\section*{Ratcheting of an aluminium pad under SiN: limits and scaling}

\textbf{Model.} I take a uniform aluminium pad at a die corner, bonded to a thick substrate and covered by SiN. The cover transmits a steady shear stress $\tau=\sigma_{xz}>0$. The pad is isotropic, linear elastic and perfectly plastic, with von Mises yield strength $Y>\sqrt3\,\tau$ and $\sigma_{zz}=0$. Its in-plane strain equals the free thermal strain of the substrate. All properties are independent of temperature, and strains are small. Tension is positive, $\gamma$ is engineering shear strain, and $\Delta T$ is the full range from coldest to hottest. I write
\begin{equation}
M=\frac{E}{1-\nu},\qquad \theta=|\Delta\alpha\,\Delta T|,\qquad s=\sqrt{Y^2-3\tau^2}.
\end{equation}

\textbf{One cycle.} With $\sigma_{xx}=\sigma_{yy}=\sigma$, the yield condition is $\sigma^2+3\tau^2=Y^2$, so the pad yields at $\sigma=\pm s$. The associated flow rule gives
\begin{equation}
\frac{d\gamma^p}{d\varepsilon^p_{xx}}=\frac{6\tau}{\sigma}.
\end{equation}
Between the two yield points the stress changes by $2s$, which takes up a mismatch strain $2s/M$. The rest of $\theta$ becomes in-plane plastic strain. On the return it has the opposite sign, but so has $\sigma$, and the shear increments add. Once the pad has yielded in both senses, two half-cycles give
\begin{equation}
\delta\gamma=\frac{12\tau}{s}\left(\theta-\frac{2s}{M}\right)
=12\tau\left(\frac{\theta}{s}-\frac{2}{M}\right),\qquad M\theta>2s.
\end{equation}
If $M\theta\le 2s$, a pad that has yielded at one end of the cycle cannot yield at the other. It shakes down and $\delta\gamma=0$.

\textbf{Dimensional analysis.} The inputs are $\tau$, $Y$, $M$ and $\theta$. Dimensions alone leave three groups: $\tau/Y$, $M/Y$ and $\theta$. The small-strain equations remove one more. If I multiply $\theta$ and $1/M$ by a common factor at fixed stresses, every strain is multiplied by it. Two groups therefore suffice:
\begin{equation}
t=\frac{\sqrt3\,\tau}{Y},\qquad q=\frac{M\theta}{2Y},\qquad
\delta\gamma=8\sqrt3\,\frac{Y}{M}\,g,\qquad
g=\frac{qt}{\sqrt{1-t^2}}-t .
\end{equation}
The form of $g$ holds for $q>\sqrt{1-t^2}$; otherwise $g=0$. The expansion mismatch and the temperature range enter through their product, so they have no separate regimes.

\textbf{Small shear, $q>1$.} Here the pad yields in both senses even as $\tau\to0$. Expanding in $t$,
\begin{equation}
g=(q-1)\,t+\tfrac12 q\,t^3+O(t^5).
\end{equation}
The linear term is the plastic part of the thermal cycle acting on a small shear. The cubic term comes from the shear lowering $s$. I place the crossover where the full rate is twice the linear one, which requires $q/\sqrt{1-t^2}=2q-1$:
\begin{equation}
t_2=\sqrt{1-\frac{q^2}{(2q-1)^2}} .
\end{equation}
As $q\to1$ this tends to $\sqrt{2(q-1)}$, so the linear range closes. At $q=1$ the rate starts as $g\simeq t^3/2$. As $q\to\infty$, $t_2\to\sqrt3/2$, which means $\tau\to Y/2$.

\textbf{Shear threshold, $q<1$.} The pad now shakes down up to $t_*=\sqrt{1-q^2}$. With $\delta=t-t_*>0$,
\begin{equation}
g=\frac{t_*^2}{q^2}\,\delta+\frac{3t_*}{2q^4}\,\delta^2+O(\delta^3).
\end{equation}
The two terms are equal at $\delta=2q^2t_*/3$. For $q\to0$ this point lies beyond $t=1$, because $1-t_*\to q^2/2$, and I need the next expansion instead.

\textbf{Shear near yield.} With $\eta=1-t\to0$ at fixed $q$,
\begin{equation}
g=\frac{q}{\sqrt{2\eta}}-1+O(\sqrt\eta).
\end{equation}
The rate diverges as an inverse square root because $s\to0$: the flow direction turns towards pure shear, while the in-plane plastic strain stays fixed by the thermal cycle. The correction $-1$ is the elastic part. For small $q$ the two terms cancel at $\eta=q^2/2$, which recovers the threshold.

\textbf{Thermal strain and stiffness.} At fixed $\tau$ and $Y$, relative to the rigid-plastic rate $12\tau\theta/s$,
\begin{equation}
\frac{\delta\gamma}{12\tau\theta/s}=1-\frac{2s}{M\theta}.
\end{equation}
Small $\theta$ or small $M$ gives shakedown. Above the threshold the rate is linear in $\theta$ with slope $12\tau/s$. In $M$, with $M_*=2s/\theta$ and $m=M-M_*$, it starts as
\begin{equation}
\delta\gamma=\frac{24\tau m}{M_*^2}\left(1-\frac{m}{M_*}+\cdots\right).
\end{equation}
For large $\theta$ or $M$ the leading rate is $12\tau\theta/s$ and the correction is $-24\tau/M$. I put the crossover at $M\theta=4s$, where elasticity removes half of the rigid-plastic rate.

\textbf{Yield strength.} At fixed $\tau$, $M$ and $\theta$, the rate falls as $Y$ rises and reaches zero at
\begin{equation}
Y_{\max}=\sqrt{3\tau^2+\tfrac14M^2\theta^2},\qquad
\delta\gamma\simeq\frac{96\,\tau\,Y_{\max}}{M^3\theta^2}\,(Y_{\max}-Y)
\quad (Y\to Y_{\max}^-).
\end{equation}
At the other end, $y=Y-\sqrt3\,\tau\to0^+$ gives $s^2\simeq2\sqrt3\,\tau y$ and
\begin{equation}
\delta\gamma\simeq12\tau\left(\frac{\theta}{\sqrt{2\sqrt3\,\tau y}}-\frac2M\right).
\end{equation}
The half-loss crossover $M\theta=4s$ lies at $Y_h=\sqrt{3\tau^2+M^2\theta^2/16}$.

\textbf{Numbers for the pad.} I use compiled room-temperature constants of Al (Blaschke): $C_{11}=106.75$ GPa, $C_{12}=60.41$ GPa and $C_{44}=28.34$ GPa. Modelling the pad by the isotropic Voigt average,
\begin{equation}
K=\frac{C_{11}+2C_{12}}3,\qquad
G=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad
M=\frac{18KG}{3K+4G},
\end{equation}
I get $M=108$ GPa. The compiled expansion coefficient of Al is 23.1 ppm/K (Kaye and Laby Online, NPL). For the model I assume a substrate expansion of 3 ppm/K, a yield strength of 100 MPa, a steady shear of 20 MPa and a pad thickness of 1 $\mu$m. The given temperature range is 165 K.

These inputs give $\theta=0.332$\,\%, $s=93.8$ MPa, $t=0.346$ and $q=1.79$. Since $q>1$, there is no shear threshold. The elastic range takes up 0.174\,\% of strain, and the remainder drives
\begin{equation}
\delta\gamma=0.403\,\%\ \text{per cycle}.
\end{equation}
The top of the pad therefore moves by 4.03 nm per cycle relative to its base. The linear term in $t$ alone gives 0.351\,\%, and adding the cubic term gives 0.399\,\%. The doubling crossover $t_2$ lies at a shear of 41.6 MPa, above the assumed value.

The shear stress $\tau$ is varied in the plot of $\delta\gamma$, with $Y=100$ MPa, $M=108$ GPa and the expansion mismatch held fixed. For the pad's temperature range of 165 K, the full rate starts along the linear term and climbs to twice its value at the marked crossover. For the smaller range, which has $q<1$, the rate stays at zero up to a threshold shear.

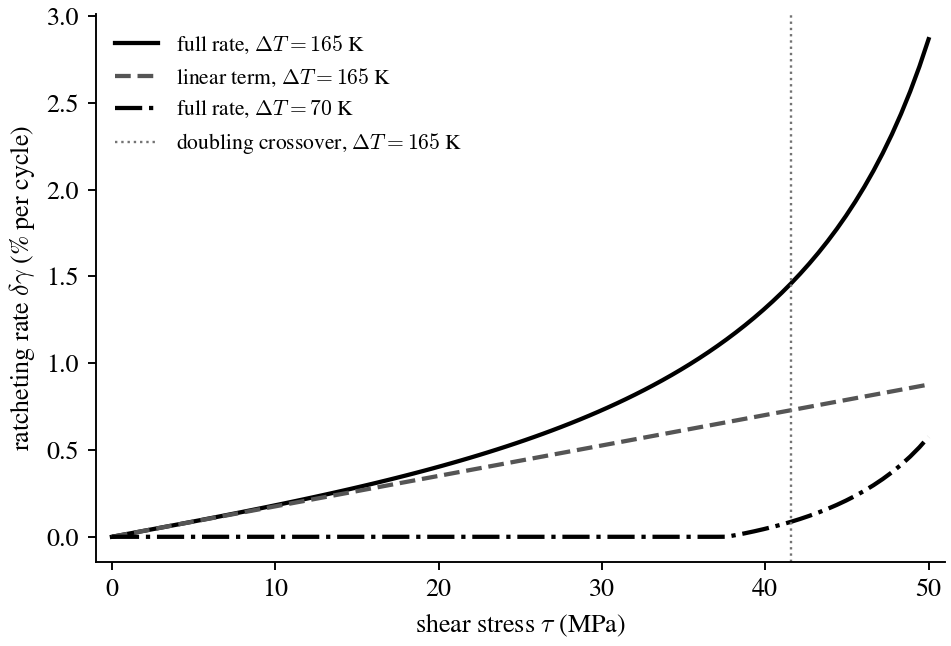

Varying one parameter at a time from this state, I find:

\begin{center}
\begin{tabular}{lccc}
Parameter & Shakedown boundary & Half-loss crossover & Pad model\\
\hline
$\Delta T$ (K) & 86.6 & 173 & 165\\
$M$ (GPa) & 56.6 & 113 & 108\\
$Y$ (MPa) & 182 & 95.9 & 100
\end{tabular}
\end{center}

The pad ratchets, but its temperature range lies below the half-loss crossover: elasticity removes more than half of the rigid-plastic rate. In this regime a fractional change in $\theta$ is amplified. Differentiating the rate at fixed $\tau$, $Y$ and $M$,
\begin{equation}
\frac{d\ln\delta\gamma}{d\ln\theta}=\frac{1}{1-2s/(M\theta)}=2.10.
\end{equation}
For small changes, cutting the temperature range by one per cent cuts the ratcheting rate by 2.10 per cent. Raising the yield strength above 182 MPa, with the other inputs held, stops it.